Mireia and Tariku need a quick formula for the local exchange kernel $f_x$, the change of exchange potential per change of density, in a one-dimensional model. They have calculated it for a uniform electron gas of density $n$. Electrons a distance $u$ apart repel through $w$, softened over a length $b$.

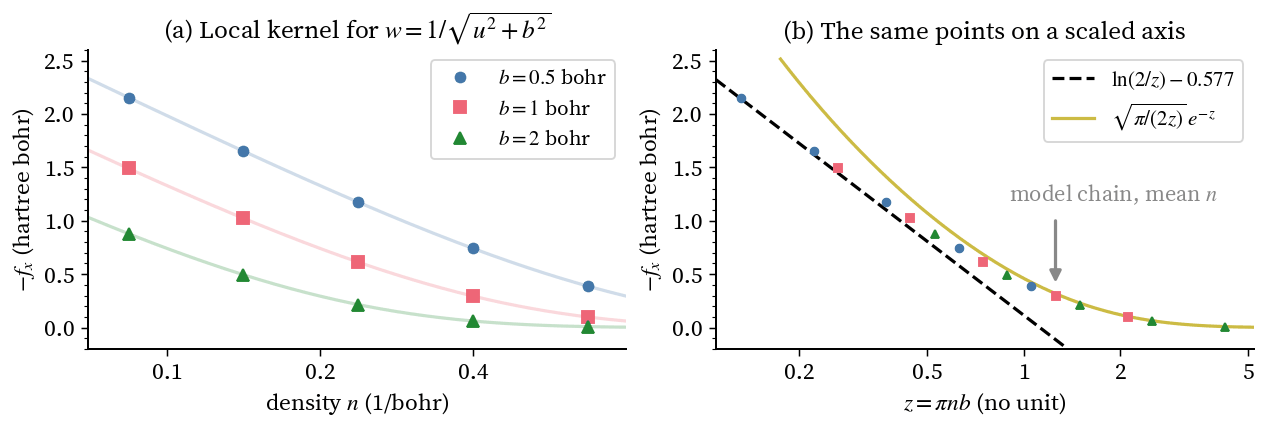

**Mireia:** Panel (a) shows two laws. Weak softening, blue, gives a logarithm: nearly a straight line on this axis. Strong softening, green, gives an exponential tail. So $b$ picks the formula.

**Tariku:** I see one law, sampled in different places. In (b), find the rightmost blue circle. Which line is it closer to?

**Mireia:** The gold one, the exponential. And the colours interleave along a single curve. So $z=\pi nb$ picks the formula, not $b$ alone?

**Tariku:** Yes. The kernel is set by the part of the repulsion with wavelength $2/n$, and $z$ compares $b$ with that wavelength. If the wavelength is much shorter than $b$, softening has smoothed that part almost away, hence the exponential. If it is much longer, the $1/u$ tail gives the logarithm: halving the density adds $\ln 2\approx0.69$ hartree bohr to $-f_x$, whatever $b$ is.

**Mireia:** Where do I switch?

**Tariku:** Look at the leftmost green triangle in (b). It sits about midway between the two lines, so both formulas miss by similar amounts. Read the $z$ below it: use dashed to the left, gold to the right.

**Mireia:** My model chain has two electrons every 5 bohr and $b=1$ bohr, so $z=\pi\times0.4\approx1.26$. That's the arrow. Down there the dashed line is already below zero!

**Tariku:** So it would give $f_x$ the wrong sign. Gold gives $\sqrt{\pi/2.52}\,e^{-1.26}\approx0.32$, slightly above the square.

**Mireia:** But the density fades to nothing beyond the chain's ends, so $z$ runs down into dashed territory.

**Tariku:** Then take the third option, the pale curves in (a): the full Bessel function, $-f_x=K_0(\pi nb)$. The short formulas are for estimates at one density; $K_0$ is for a calculation that sweeps through many.